# Appendix A. The Landauer bound for imperfect erasure

## A.1 Premises and statement

A bit is stored in a classical coordinate $x$: logical state 0 means $x<0$ and logical state 1 means $x>0$. The memory is in contact with one heat bath at temperature $T$, and $\beta=1/k_BT$. An external agent changes the energy function of the memory during the interval $0\le t\le\tau$. We write $W$ for the mean work done on the memory, $Q$ for the mean heat released to the bath and $E$ for the mean energy of the memory. The symbol $\Delta$ denotes the final minus the initial value, so the first law reads

$$\Delta E=W-Q. \tag{A1}$$

Both derivations use four premises.

- **P1, symmetry.** The energy function at $t=0$ is invariant under the reflection that exchanges the two logical states.
- **P2, initial equilibrium.** The state at $t=0$ is thermal equilibrium at temperature $T$. With P1, the initial logical probabilities are $(1/2,1/2)$.
- **P3, cyclic control.** The energy function at $t=\tau$ is the same as at $t=0$. Its time dependence is fixed in advance and does not depend on the state of the memory.
- **P4, no stored energy.** The memory ends with the mean energy it had at the start, $\Delta E=0$.

Let the final probabilities of states 0 and 1 be $p_0=p$ and $p_1=1-p$, and define, with natural logarithms,

$$I(p)=\sum_{i=0}^{1}p_i\ln(2p_i)=\ln 2+p\ln p+(1-p)\ln(1-p). \tag{A2}$$

We shall prove that P1 to P3 imply

$$W\ge k_BT\,I(p), \tag{A3}$$

and that P4 turns this into the bound on the heat,

$$Q\ge k_BT\left[\ln 2+p\ln p+(1-p)\ln(1-p)\right]. \tag{A4}$$

The derivatives $I'(p)=\ln[p/(1-p)]$ and $I''(p)=1/[p(1-p)]$ show that $I$ is convex, with its minimum $I(1/2)=0$. It rises to $\ln2$ as $p\to1$, where (A4) becomes $Q\ge k_BT\ln 2$. For a small error probability $\delta=1-p$, the expansion $(1-\delta)\ln(1-\delta)=-\delta+O(\delta^2)$ gives

$$I(1-\delta)=\ln2-\delta\left(1+\ln\frac1\delta\right)+O(\delta^2). \tag{A5}$$

## A.2 First derivation: free-energy balance of the Fokker–Planck equation

### Dynamics, work and heat

Let $x$ obey the overdamped Langevin equation

$$\gamma\dot x=-\partial_xU(x,t)+\sqrt{2\gamma k_BT}\,\xi(t),$$

where $\gamma$ is a constant friction coefficient and $\xi$ is Gaussian white noise with zero mean and $\langle\xi(t)\xi(t')\rangle=\delta(t-t')$. Premises P1 and P3 read $U(x,0)=U(x,\tau)=U_0(x)=U_0(-x)$. The probability density $\rho(x,t)$ obeys the Fokker–Planck equation

$$\partial_t\rho=-\partial_xJ,\qquad J=-\frac1\gamma\left(\rho\,\partial_xU+k_BT\,\partial_x\rho\right). \tag{A6}$$

We take $U$ to be smooth and confining, and $\rho$ to be positive and to decay fast enough at large $|x|$ for the integrals below to converge and their boundary terms to vanish. Steps in $x$ and sudden changes in $t$ are understood as limits of smooth ones. Lengths are measured in a fixed unit, so that the logarithm of a density is defined. The current can then be written as a gradient,

$$J=-\frac{\rho}{\gamma}\,\partial_x\mu,\qquad \mu=U+k_BT\ln\rho. \tag{A7}$$

The mean energy $E=\int\rho U\,dx$ changes because the agent changes $U$ and because the probability moves. We identify the first contribution with work and the second with heat:

$$\dot W=\int\rho\,\partial_tU\,dx,\qquad \dot Q=-\int U\,\partial_t\rho\,dx. \tag{A8}$$

These definitions satisfy (A1).

### The balance equation

The equilibrium density and free energy of the instantaneous potential are

$$\rho_{\rm eq}=e^{-\beta(U-F_{\rm eq})},\qquad F_{\rm eq}=-k_BT\ln\int e^{-\beta U}dx.$$

The relative entropy of two normalised densities $f$ and $g$ is $D(f\|g)=\int f\ln(f/g)\,dx$. The inequality $\ln y\ge1-1/y$, with equality at $y=1$ alone, gives $D(f\|g)\ge\int(f-g)\,dx=0$, and $D$ vanishes precisely when $f=g$. Inserting $k_BT\ln\rho_{\rm eq}=F_{\rm eq}-U$ in the definition of $D$ yields

$$\mathcal F\equiv\int\rho\,\mu\,dx=F_{\rm eq}+k_BT\,D(\rho\|\rho_{\rm eq}). \tag{A9}$$

The time derivative of $\mathcal F$ has three terms,

$$\dot{\mathcal F}=\int\rho\,\partial_tU\,dx+k_BT\int\partial_t\rho\,dx+\int\mu\,\partial_t\rho\,dx.$$

The first is $\dot W$. The second vanishes because $\rho$ stays normalised. In the third we use (A6), integrate by parts and eliminate $\partial_x\mu$ by (A7):

$$\int\mu\,\partial_t\rho\,dx=\int J\,\partial_x\mu\,dx=-\gamma\int\frac{J^2}{\rho}\,dx.$$

Integration over the duration of the protocol gives

$$W=\Delta F_{\rm eq}+k_BT\,\Delta D(\rho\|\rho_{\rm eq})+W_{\rm irr},\qquad W_{\rm irr}=\gamma\int_0^\tau\!dt\int\frac{J^2}{\rho}\,dx. \tag{A10}$$

The integrand of $W_{\rm irr}$ is non-negative, and therefore

$$W\ge\Delta F_{\rm eq}+k_BT\,\Delta D(\rho\|\rho_{\rm eq}). \tag{A11}$$

Equations (A10) and (A11) rest on a potential $U(x,t)$ that is fixed in advance and does not depend on the state of the memory, as P3 requires. The return to $U_0$ at $t=\tau$ gives $\Delta F_{\rm eq}=0$, and P2 makes the initial relative entropy zero, so that $\Delta D$ equals the final relative entropy.

### From the coordinate to the bit

On the half-line belonging to state $i$, write the final density as $\rho(x,\tau)=p_i\,\rho_i(x)$, with $\rho_i$ normalised on that half-line. By P1 each half-line has equilibrium weight $1/2$, so there $\rho_{\rm eq}=\tfrac12\rho_i^{\rm eq}$, with $\rho_i^{\rm eq}$ normalised in the same way. The logarithm in $D$ splits into two terms:

$$D(\rho\|\rho_{\rm eq})=\sum_i p_i\int\rho_i\left[\ln(2p_i)+\ln\frac{\rho_i}{\rho_i^{\rm eq}}\right]dx=I(p)+\sum_ip_i\,D(\rho_i\|\rho_i^{\rm eq}). \tag{A12}$$

Substitution in (A10) gives

$$W=k_BT\,I(p)+k_BT\sum_ip_i\,D(\rho_i\|\rho_i^{\rm eq})+W_{\rm irr}. \tag{A13}$$

The last two terms are non-negative, which proves (A3). With P4 the first law gives $Q=W$, which proves (A4).

A sufficient condition for P4 is *local equilibrium* at the end, meaning $\rho_i=\rho_i^{\rm eq}$ for both states. The two conditional densities are then mirror images with the same mean of $U_0$, and $E$ is independent of $p$.

### Finite duration

The same balance bounds the cost of speed. The mean position $X=\int x\rho\,dx$ obeys $\dot X=\int J\,dx$. The Cauchy–Schwarz inequality, applied first in $x$ and then in $t$, gives

$$\dot X^2\le\int\frac{J^2}{\rho}\,dx,\qquad(\Delta X)^2\le\tau\int_0^\tau\dot X^2\,dt,$$

so that $W_{\rm irr}\ge\gamma(\Delta X)^2/\tau$. Initially $X=0$. In final local equilibrium $X=-(2p-1)\ell$, where $\ell$ is the equilibrium mean of $|x|$ in the potential $U_0$. For such a final state,

$$Q\ge k_BT\,I(p)+\frac{\gamma\ell^2(2p-1)^2}{\tau}. \tag{A14}$$

For $p\ne1/2$, this heat cannot approach the bound (A4) unless $\tau\to\infty$.

## A.3 Second derivation: Liouville's theorem and the statistics of work

### Dynamics, work and heat

Treat the memory and the bath together as one classical Hamiltonian system. Its phase point is $\Gamma=(x,P,y)$, where $P$ is the momentum conjugate to $x$ and $y$ collects the coordinates and momenta of the bath. The Hamiltonian is

$$H(\Gamma,t)=H_S(x,P,t)+H_I(x,y)+H_B(y), \tag{A15}$$

with the agent acting on the memory term $H_S$. The coupling $H_I$ may have any strength. Premise P3 reads $H(\Gamma,0)=H(\Gamma,\tau)=H_0(\Gamma)$. Premise P1 is taken to mean that the reflection $(x,P)\to(-x,-P)$, combined with a suitable volume-preserving map of $y$, leaves each of the three terms of $H_0$ unchanged. Premise P2 is taken to mean that the initial phase point has the canonical density

$$\varrho_0(\Gamma)=\frac{e^{-\beta H_0(\Gamma)}}{Z},\qquad Z=\int e^{-\beta H_0(\Gamma)}\,d\Gamma, \tag{A16}$$

with $Z$ finite. Angular brackets denote averages over this density, and the mean energies are taken to be finite.

We require Hamilton's equations to have unique solutions, forwards and backwards, throughout the interval. They then define a one-to-one map $\Gamma\mapsto\Gamma'=\Phi(\Gamma)$ of phase space onto itself, from initial to final points. By Liouville's theorem this map preserves volume, $d\Gamma'=d\Gamma$.

Along a trajectory $dH/dt=\partial_tH$, because the Poisson bracket of $H$ with itself vanishes. The work done in a single run is therefore

$$w(\Gamma)=\int_0^\tau\partial_tH\,dt=H_0(\Gamma')-H_0(\Gamma). \tag{A17}$$

We define $W=\langle w\rangle$, take $Q$ to be the mean increase of $H_B$, and take $E$ to be the mean of $H_S+H_I$. The average of (A17) is then the first law (A1).

### A sum rule for each outcome

Let $\chi_i(\Gamma')$ equal 1 if the final point belongs to logical state $i$ and 0 otherwise, so that $p_i=\langle\chi_i(\Gamma')\rangle$. Consider the average of $e^{-\beta w}$ restricted to runs with outcome $i$. By (A16) and (A17), the initial energy cancels in the exponent:

$$\left\langle e^{-\beta w}\chi_i(\Gamma')\right\rangle=\frac1Z\int e^{-\beta H_0(\Gamma)}\,e^{-\beta[H_0(\Gamma')-H_0(\Gamma)]}\chi_i(\Gamma')\,d\Gamma=\frac1Z\int e^{-\beta H_0(\Gamma')}\chi_i(\Gamma')\,d\Gamma.$$

Liouville's theorem lets us change the integration variable from $\Gamma$ to $\Gamma'$ with unit Jacobian. The last integral becomes the partition function $Z_i$ of the region of phase space belonging to state $i$. By P1, $Z_0=Z_1=Z/2$, and so

$$\left\langle e^{-\beta w}\chi_i(\Gamma')\right\rangle=\frac{Z_i}{Z}=\frac12. \tag{A18}$$

The protocol has dropped out of the right-hand side. If an outcome had zero probability, the left-hand side would vanish. Hence $0<p<1$ for every protocol of this kind, and perfect erasure is to be understood as the limit $p\to1$.

Denote the average conditioned on outcome $i$ by $\langle A\rangle_i=\langle A\chi_i\rangle/p_i$. Then (A18) reads

$$\left\langle e^{-\beta w}\right\rangle_i=\frac1{2p_i}. \tag{A19}$$

### From the sum rule to the mean

The exponential lies above each of its tangents. Taking the tangent at $w=\langle w\rangle_i$,

$$e^{-\beta w}\ge e^{-\beta\langle w\rangle_i}\left[1-\beta\left(w-\langle w\rangle_i\right)\right].$$

The linear term has zero conditional average, which leaves Jensen's inequality $\langle e^{-\beta w}\rangle_i\ge e^{-\beta\langle w\rangle_i}$. We insert (A19), take the logarithm and multiply by $-k_BT$, which reverses the inequality:

$$\langle w\rangle_0\ge k_BT\ln(2p),\qquad\langle w\rangle_1\ge k_BT\ln[2(1-p)]. \tag{A20}$$

Weighting each outcome by its probability gives

$$W=\sum_ip_i\langle w\rangle_i\ge k_BT\sum_ip_i\ln(2p_i)=k_BT\,I(p). \tag{A21}$$

This is (A3). With P4 the first law gives $Q=W$, and (A4) follows a second time.

Here P4 holds if the mean coupling energy is unchanged and the final distribution of $(x,P)$ within each logical state equals the initial one. By P1 the two conditional means of $H_S$ are then equal, and shifting probability between the states leaves $E$ unchanged.

### Single runs

For $p>1/2$ the first bound in (A20) is positive and the second is negative: successful runs cost work on average, whereas failed runs are allowed to deliver it. The sum rule also limits the probability of cheap successes. Every run with $w\le w_*$ has $e^{-\beta w}\ge e^{-\beta w_*}$, so (A18) bounds the joint probability of $w\le w_*$ and outcome 0 by $\tfrac12e^{\beta w_*}$. With $w_*=k_BT(\ln2-s)$ and $s>0$,

$$\operatorname{Prob}\left[\text{outcome 0 and }w\le k_BT(\ln2-s)\right]\le e^{-s}. \tag{A22}$$

## A.4 What each route assumes

| | Fokker–Planck route | Hamiltonian route |
|---|---|---|
| Dynamics | Overdamped and Markovian, with a potential force | Deterministic and volume-preserving, for memory plus bath |
| Bath | Constant friction and white noise | Any size and coupling strength |
| Entry of $T$ | Noise strength, at all times | Canonical state, at $t=0$ |
| Initial state | Equilibrium of $x$ | Equilibrium of memory and bath together |
| Heat | Energy lost through the motion of $\rho$ | Energy gained by $H_B$ |
| Source of the inequality | $W_{\rm irr}\ge0$ and $D\ge0$ | Convexity of the exponential |
| Equality in (A3) | $W_{\rm irr}=0$ and final local equilibrium | $w=k_BT\ln(2p_i)$ in almost every run with outcome $i$ |

**The bath.** The first route needs the Einstein relation between noise and friction: it puts the bath temperature into (A7) and makes $\rho_{\rm eq}$ the state of zero current. The friction coefficient then supplies the time scale in (A14). The second route places no condition on the state of the bath after $t=0$ and uses no entropy function. It contains no relaxation time, and its additional results, (A20) and (A22), concern the distribution of work. Each route proves (A4) for its own definition of heat.

**The initial state.** In the first route P2 serves to set the initial relative entropy $D_{\rm in}$ to zero. For any other initial density, (A11) and (A12) give $W\ge k_BT[I(p)-D_{\rm in}]$. In the second route P2 is needed at the central step, because the cancellation that leads to (A18) requires the initial weight to be $e^{-\beta H_0}$.

**Symmetry.** In the proof of the work bound, both routes use P1 to give each logical state the equilibrium weight $1/2$. For a memory that starts in equilibrium with unequal weights $z_0$ and $z_1$, the same steps give $W\ge k_BT\sum_ip_i\ln(p_i/z_i)$.

**Stored energy.** Without P4, both routes give $Q\ge k_BT\,I(p)-\Delta E$. An example shows that the term $\Delta E$ cannot be dropped. Take $U=\tfrac12\kappa(x-c)^2$ in (A6), move the centre as $c=-at/\tau$ with $a>0$, and return it suddenly to $c=0$ at $t=\tau$. Premises P1 to P3 hold. The density remains a Gaussian of variance $k_BT/\kappa$, whose mean obeys $\gamma\dot X=-\kappa(X-c)$, so that

$$\dot X=-\frac a\tau\left(1-e^{-\kappa t/\gamma}\right).$$

The sudden return leaves $\rho$ unchanged and releases no heat. During the motion (A8) gives $\dot Q=-\kappa(X-c)\dot X=\gamma\dot X^2$, and hence $Q\le\gamma a^2/\tau$. As $\tau\to\infty$ the heat tends to zero, while the final mean tends to $-a$ and $p$ tends to a value above $1/2$. Thus (A4) is violated for large $\tau$. The work tends to $\kappa a^2/2$ and remains in the memory as $\Delta E$.

## A.5 A protocol that approaches the bound

In the model of Section A.2, add a bias $\varepsilon$ to the potential on the half-line $x>0$. The equilibrium probability of state 1 becomes $q(\varepsilon)=1/(1+e^{\beta\varepsilon})$, and the conditional densities remain $\rho_i^{\rm eq}$. For a target $1/2<p<1$, the condition $q(\varepsilon_*)=1-p$ fixes the final bias $\varepsilon_*=k_BT\ln[p/(1-p)]$.

Raise the bias from 0 to $\varepsilon_*$ in $N$ equal sudden steps, each followed by complete relaxation, and then remove it suddenly. By (A8), each step costs its height times the current probability of state 1, and the removal returns $(1-p)\varepsilon_*$. The final state is in local equilibrium, so P4 holds and the heat equals the work:

$$Q_N=\frac{\varepsilon_*}{N}\sum_{k=0}^{N-1}q\!\left(\frac{k\varepsilon_*}{N}\right)-(1-p)\,\varepsilon_*. \tag{A23}$$

For $N\to\infty$ the first term tends to

$$\int_0^{\varepsilon_*}q\,d\varepsilon=k_BT\ln\frac{2}{1+e^{-\beta\varepsilon_*}}=k_BT\ln(2p),$$

and therefore

$$Q_\infty=k_BT\left[\ln(2p)-(1-p)\ln\frac p{1-p}\right]=k_BT\,I(p).$$

Because $q$ decreases, the integral lies between the left and right Riemann sums, which differ by $(\varepsilon_*/N)[q(0)-q(\varepsilon_*)]$. It follows that

$$0\le Q_N-k_BT\,I(p)\le\left(p-\frac12\right)\frac{\varepsilon_*}{N}. \tag{A24}$$

No larger function of $p$ can therefore replace $I(p)$ in (A4). For an error probability of 0.01 and $N$ = 50, the sum (A23) gives a heat of 0.660 $k_BT$, compared with the bound of 0.637 $k_BT$.

The heat $Q_N$ of (A23), in units of $k_BT$, is plotted against the error probability for $N$ = 5, 10 and 50 steps, together with the bound $I(p)$, which it approaches from above as $N$ grows. The bound vanishes at $p=1/2$ and levels off at $\ln2$ as the error probability falls. At fixed $N$ the heat keeps rising, because a smaller error requires a larger final bias $\varepsilon_*$ and hence higher steps.

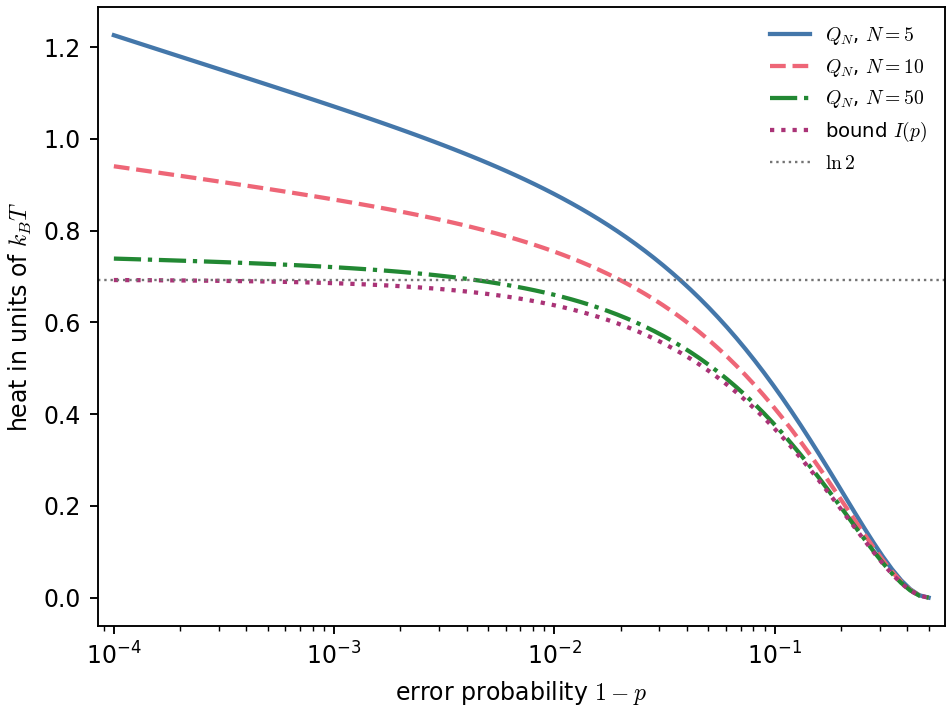

## A.6 Comparison with the switching energy of a CMOS gate

Model the gate as a linear capacitance $C$ = 0.1 fF at $T$ = 300 K, connected through a resistance $R$ either to a supply of voltage $V$ = 0.7 V or to ground. Each connection lasts until equilibrium is reached. During charging the mean current is $(V/R)e^{-t/RC}$. The supply delivers the charge $CV$ and does the work $CV^2$, of which $CV^2/2$ is stored. The remainder is the heat

$$\int_0^\infty\frac{V^2}{R}\,e^{-2t/RC}\,dt=\frac12CV^2,$$

which is independent of $R$. Discharging releases the stored half. By equipartition the voltage fluctuates about either level with variance $\sigma^2=k_BT/C$; this adds $k_BT/2$ to the stored energy at both levels and cancels from the balance. One cycle of charging and discharging thus releases $CV^2$ = 4.90 × 10⁻¹⁷ J, or 1.18 × 10⁴ $k_BT$.

The two levels differ in stored energy by $CV^2/2$, so the capacitor does not satisfy P1. The ratios below compare one switching cycle of the gate with the least heat $Q_{\min}=k_BT\,I(p)$ for resetting a symmetric bit at the same temperature. For perfect erasure this heat is $k_BT\ln2$ = 2.87 × 10⁻²¹ J.

| Error probability $1-p$ | $I(p)$ | $I(p)/\ln2$ | $Q_{\min}$ (meV) | $CV^2/Q_{\min}$ |
|---|---|---|---|---|
| limit 0 | 0.693 | 1 | 17.9 | 1.71 × 10⁴ |
| 0.001 | 0.685 | 0.989 | 17.7 | 1.73 × 10⁴ |
| 0.01 | 0.637 | 0.919 | 16.5 | 1.86 × 10⁴ |
| 0.1 | 0.368 | 0.531 | 9.52 | 3.21 × 10⁴ |
| 0.25 | 0.131 | 0.189 | 3.38 | 9.04 × 10⁴ |

Accepting an error probability of 0.01 lowers the bound by 8.1 %, and accepting 0.1 lowers it by 47 %. Since $0\le I\le\ln2$, no choice of error probability lowers it by more than $k_BT\ln2$, which is a fraction 5.86 × 10⁻⁵ of the switching energy.

The ratio for perfect erasure can be written in terms of the thermal voltage noise, $\sigma$ = 6.44 mV:

$$\frac{CV^2}{k_BT\ln2}=\frac1{\ln2}\left(\frac V\sigma\right)^2. \tag{A25}$$

At fixed capacitance, the switching energy would equal $k_BT\ln2$ at a supply voltage $V_*=\sigma\sqrt{\ln2}$ = 5.36 mV, which is smaller than $\sigma$. The equilibrium voltage is Gaussian about each level, so a single reading against a threshold at $V_*/2$ would give the wrong level with probability $\tfrac12\operatorname{erfc}\sqrt{(\ln2)/8}$ = 0.339, independently of $C$ and $T$.